\textbf{Student.} A platinum contact with a (111) surface carries a mixed layer of NO and O. I have $n$ first-principles energies for $n$ arrangements and fit a cluster expansion to them. The leave-one-out score asks for $n$ new fits, each with one energy removed. How can a single fit give the same number?

\textbf{Lecturer.} By linear algebra, once the premises are fixed. Arrangement $i$ has the energy $E_i$ and a column vector $x_i$ of $p$ cluster counts: adsorbates of each kind, pairs of each kind, and so on. The model energy is $x_i^{T}J$, where $J$ holds the $p$ interaction energies. Let $X$ be the $n\times p$ matrix whose $i$th row is $x_i^{T}$, and let $E$ be the column of energies. I assume four things.
\begin{enumerate}
\item The fit minimises the unweighted sum of squares $S(J)=|E-XJ|^2$.
\item $X$ has full column rank $p$.
\item The list of clusters stays the same when an energy is removed.
\item Removing one energy leaves the other $E_j$ and $x_j$ unchanged.
\end{enumerate}

\textbf{Student.} Start with the full fit, then. Why does it have one solution?

\textbf{Lecturer.} Define
\begin{equation}
A=X^{T}X=\sum_{j=1}^{n}x_jx_j^{T},\qquad b=X^{T}E=\sum_{j=1}^{n}x_jE_j .
\end{equation}
For any vector $v$, $v^{T}Av=|Xv|^2$. By full column rank this is positive unless $v=0$, so $A$ is invertible. Set $\hat J=A^{-1}b$. Then $X^{T}(E-X\hat J)=b-A\hat J=0$, and the cross term vanishes in
\begin{equation}
S(\hat J+v)=S(\hat J)-2v^{T}X^{T}(E-X\hat J)+|Xv|^2=S(\hat J)+|Xv|^2 .
\end{equation}
Every $v\neq0$ raises the sum, so $\hat J$ is the unique minimum. The fitted energies are
\begin{equation}
X\hat J=HE,\qquad H=X(X^{T}X)^{-1}X^{T},
\end{equation}
and the residuals are $r_i=E_i-x_i^{T}\hat J$. The diagonal element
\begin{equation}
h_i=H_{ii}=x_i^{T}A^{-1}x_i
\end{equation}
is the leverage of arrangement $i$. It is the derivative of the fitted energy of $i$ with respect to its own input energy $E_i$.

\textbf{Student.} You will want to divide by $1-h_i$. What stops that from being zero or negative?

\textbf{Lecturer.} $H$ is symmetric because $A$ is, and it is idempotent:
\begin{equation}
H^2=XA^{-1}(X^{T}X)A^{-1}X^{T}=XA^{-1}X^{T}=H .
\end{equation}
The diagonal of $H^2=H$ therefore reads
\begin{equation}
h_i=\sum_{j=1}^{n}H_{ij}^2=h_i^2+\sum_{j\neq i}H_{ij}^2 .
\label{eq:lev}
\end{equation}
Hence $h_i\ge h_i^2$, which means $0\le h_i\le1$. A negative denominator is excluded. Zero is not yet excluded.

\textbf{Student.} So what happens at $h_i=1$? The formula would fail there.

\textbf{Lecturer.} The deleted fit fails there too. If $h_i=1$, equation \eqref{eq:lev} forces $H_{ij}=0$ for every $j\neq i$. Take $v=A^{-1}x_i$. Then $x_j^{T}v=H_{ji}=0$ for all the other arrangements, while $x_i^{T}v=1$. Without arrangement $i$, I can add any multiple of $v$ to $J$ and leave the remaining sum of squares unchanged. The predicted energy of $i$ is then arbitrary, and there is no leave-one-out error to compute. The full fit meanwhile returns $x_i^{T}\hat J=\sum_jH_{ij}E_j=E_i$, so $r_i=0$ and the quotient reads $0/0$.

\textbf{Student.} And if $h_i<1$, is the deleted fit sure to be unique?

\textbf{Lecturer.} Its normal matrix and right-hand side lack one term each:
\begin{equation}
A_i=A-x_ix_i^{T},\qquad b_i=b-x_iE_i .
\end{equation}
Suppose $A_iv=0$ and write $c=x_i^{T}v$. Then $Av=x_ic$, so $v=A^{-1}x_i\,c$. Multiplication by $x_i^{T}$ gives $c=h_ic$. For $h_i<1$ this requires $c=0$, and then $v=0$. So $A_i$ is invertible, and the argument used for the full fit gives a unique deleted solution $J^{(i)}=A_i^{-1}b_i$. From here on I take $h_i<1$ for every $i$.

\textbf{Student.} But $J^{(i)}$ differs from $\hat J$. All the interactions move when I remove a point. Surely I must know $J^{(i)}$ to predict $E_i$?

\textbf{Lecturer.} You need one projection of it. Call the deleted prediction error
\begin{equation}
e_i=E_i-x_i^{T}J^{(i)} .
\end{equation}
Write the deleted normal equation $A_iJ^{(i)}=b_i$ in full, with $b=A\hat J$:
\begin{equation}
AJ^{(i)}-x_i\,x_i^{T}J^{(i)}=A\hat J-x_iE_i .
\end{equation}
Collect the terms that contain $A$ on one side:
\begin{equation}
A\bigl(\hat J-J^{(i)}\bigr)=x_i\bigl(E_i-x_i^{T}J^{(i)}\bigr)=x_ie_i .
\end{equation}
Apply $A^{-1}$:
\begin{equation}
\hat J-J^{(i)}=A^{-1}x_i\,e_i .
\label{eq:shift}
\end{equation}
The interactions do move, but along a direction fixed by the full fit. The one unknown is the scalar $e_i$.

\textbf{Student.} That unknown is what I wanted. You have expressed the change in terms of the answer.

\textbf{Lecturer.} One more projection closes the loop. Multiply \eqref{eq:shift} by $x_i^{T}$. The right side becomes $h_ie_i$. On the left, $x_i^{T}\hat J=E_i-r_i$ and $x_i^{T}J^{(i)}=E_i-e_i$, so the difference is $e_i-r_i$. Therefore
\begin{equation}
e_i-r_i=h_ie_i\quad\Longrightarrow\quad e_i=\frac{r_i}{1-h_i} .
\label{eq:loo}
\end{equation}
The score is the root mean square of these errors:
\begin{equation}
\boxed{\;\mathrm{CV}^2=\frac1n\sum_{i=1}^{n}e_i^2=\frac1n\sum_{i=1}^{n}\left(\frac{r_i}{1-H_{ii}}\right)^2\;}
\label{eq:cv}
\end{equation}
No step expanded in a small quantity, and no step assumed anything about the distribution of the errors in $E$.

\textbf{Student.} Could I skip the individual leverages and use their average?

\textbf{Lecturer.} The average follows from the trace:
\begin{equation}
\sum_{i=1}^{n}h_i=\operatorname{tr}(XA^{-1}X^{T})=\operatorname{tr}(A^{-1}X^{T}X)=p ,
\end{equation}
so the mean leverage is $p/n$. With $R^2=\frac1n\sum_ir_i^2$, your replacement gives
\begin{equation}
G=\frac{R}{1-p/n} .
\label{eq:gcv}
\end{equation}
If all leverages are equal, $G=\mathrm{CV}$. If they are unequal, the two weight the residuals differently, and our example will separate them. One inequality needs no equality of leverages: since $0<1-h_i\le1$, each $|e_i|\ge|r_i|$, and so $\mathrm{CV}\ge R$.

\textbf{Student.} Suppose I enter one arrangement twice, say as a mirror image with the same cluster counts. Does that fool the score?

\textbf{Lecturer.} The identity still holds, but the question it answers changes. Let $x_k=x_i$ with $k\neq i$. Then $H_{ik}=h_i$, and \eqref{eq:lev} gives $h_i\ge2h_i^2$, so $h_i\le1/2$. When you remove $i$, its twin $k$ stays in the fit. The error $e_i$ then tests a prediction for cluster counts that the fit has already seen.

\textbf{Student.} And suppose I chose the clusters by trying many lists against all $n$ energies?

\textbf{Lecturer.} Then \eqref{eq:cv} scores the chosen list, held fixed through the deletions. If you repeat the choice after each deletion, the deleted fit may use other columns. Its normal matrix need not be $A-x_ix_i^{T}$, and the third premise is broken. That procedure needs its own fits.

\textbf{Student.} Show me numbers for NO and O on Pt(111), including a real refit.

\textbf{Lecturer.} Take a model in which both species occupy one triangular lattice of sites, with interactions between nearest neighbours. Each arrangement fills a $2\times2$ cell of four sites with $N$ molecules of NO and $M$ atoms of O. Let $a_1$ and $a_2$ be the primitive vectors, at sixty degrees to each other. The six neighbours of a site lie at $\pm a_1$, $\pm a_2$ and $\pm(a_1-a_2)$. Opposite neighbours differ by $2a_1$, $2a_2$ or $2(a_1-a_2)$, which are translations of the cell. Each site therefore meets each of the other three sites of the cell twice.

\textbf{Student.} So every pair of occupied sites in the cell counts as two neighbour pairs?

\textbf{Lecturer.} Yes. The $N(N-1)/2$ pairs of NO give $N(N-1)$ neighbour pairs per cell, and the mixed pairs give $2NM$. The model energy per cell is
\begin{equation}
\begin{aligned}
E={}&N\varepsilon_{\mathrm{NO}}+M\varepsilon_{\mathrm{O}}+N(N-1)V_{\mathrm{NO,NO}}\\
&+M(M-1)V_{\mathrm{O,O}}+2NM\,V_{\mathrm{NO,O}} .
\end{aligned}
\end{equation}
Positive $V$ means repulsion. The row of $X$ is
\begin{equation}
x^{T}=\bigl(N,\;M,\;N(N-1),\;M(M-1),\;2NM\bigr),
\end{equation}
so $p=5$. Energies are relative to the clean slab and to gas references computed separately, so the clean surface has zero energy by definition and the fourth premise holds.

\textbf{Student.} Where do the nine energies come from?

\textbf{Lecturer.} They are made-up readings that stand in for first-principles results, so the interactions and the score belong to this model and not to platinum. The table lists them with the leverages, residuals and deleted errors from \eqref{eq:loo}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$i$ & $N$ & $M$ & $E_i$ (eV) & $h_i$ & $r_i$ (meV) & $e_i$ (meV)\\
\hline
1 & 1 & 0 & -1.82 & 0.472 & -33.9 & -64.1\\
2 & 0 & 1 & -1.18 & 0.472 & 26.1 & 49.4\\
3 & 2 & 0 & -3.17 & 0.490 & 21.2 & 41.5\\
4 & 0 & 2 & -2.14 & 0.490 & -38.8 & -76.2\\
5 & 1 & 1 & -2.61 & 0.300 & 25.4 & 36.3\\
6 & 2 & 1 & -3.72 & 0.504 & -36.4 & -73.3\\
7 & 1 & 2 & -3.15 & 0.504 & 23.6 & 47.6\\
8 & 3 & 0 & -4.21 & 0.885 & 5.1 & 44.0\\
9 & 0 & 3 & -2.68 & 0.885 & 5.1 & 44.0\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Arrangement 8 has a smaller residual than arrangement 5. Does that make it the better predicted one?

\textbf{Lecturer.} No. Its deleted error is the larger of the two in magnitude, because its leverage is higher: the full fit bends towards the cell with three NO. Now remove that energy and solve the normal equations for the other eight. The refit predicts -4.254 eV for arrangement 8, against the input of -4.21 eV. The difference is 44.0 meV, which is the entry $e_8$ in the table.

\textbf{Student.} And the NO--NO repulsion moves as \eqref{eq:shift} says?

\textbf{Lecturer.} It goes from 190.6 meV per neighbour pair in the full fit to 181.4 meV in the refit. The third component of $A^{-1}x_8\,e_8$ gives the same change.

\textbf{Student.} Then the score, please, by both routes.

\textbf{Lecturer.} The single fit and \eqref{eq:cv} give
\begin{equation}
\mathrm{CV}=\text{54.7 meV per cell}.
\end{equation}
Nine separate refits give 54.7 meV. The root-mean-square residual is $R=$ 26.6 meV, below the score as the inequality requires. The averaged leverage in \eqref{eq:gcv} gives $G=$ 59.8 meV, which is larger than CV for these data. All cells have four sites, so division by four turns the score into 13.7 meV per site.

The leverage $h_i$ runs along the horizontal axis, and the curve is the factor $1/(1-h_i)$ by which \eqref{eq:loo} multiplies a residual. The points are the ratios $e_i/r_i$ with $e_i$ taken from the nine separate refits, for the energies in the table and the same five clusters throughout; arrangements with equal leverage share a point. All of them lie on the curve, which climbs steeply towards $h_i=1$ and has reached 8.7 at the cells with three NO or three O.

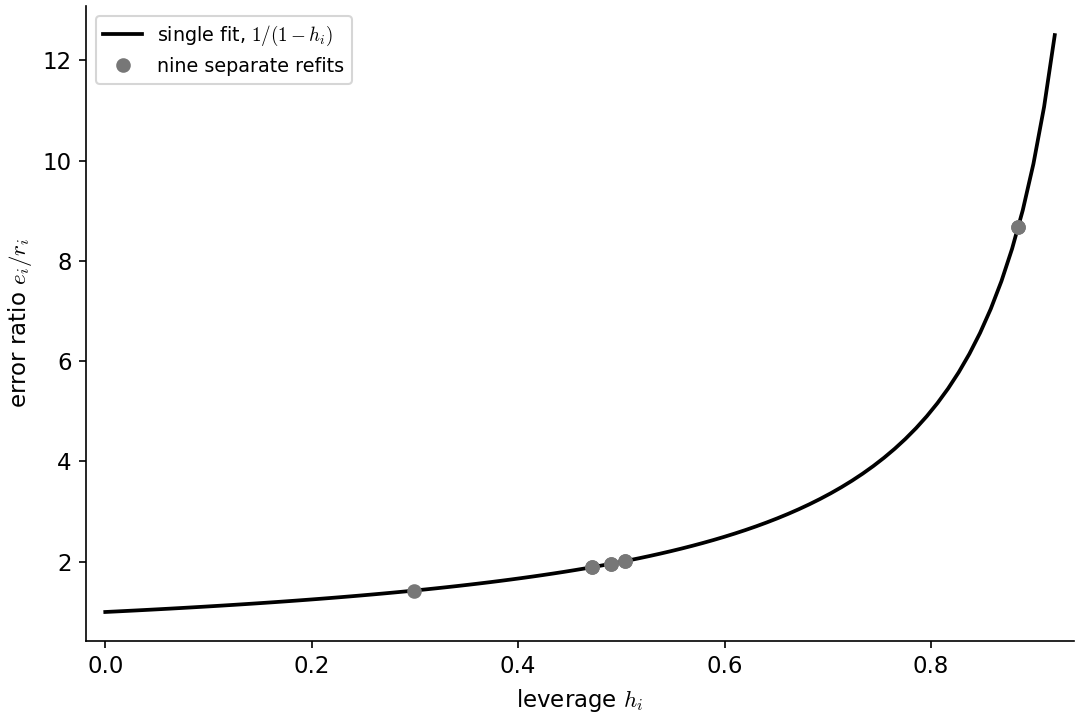

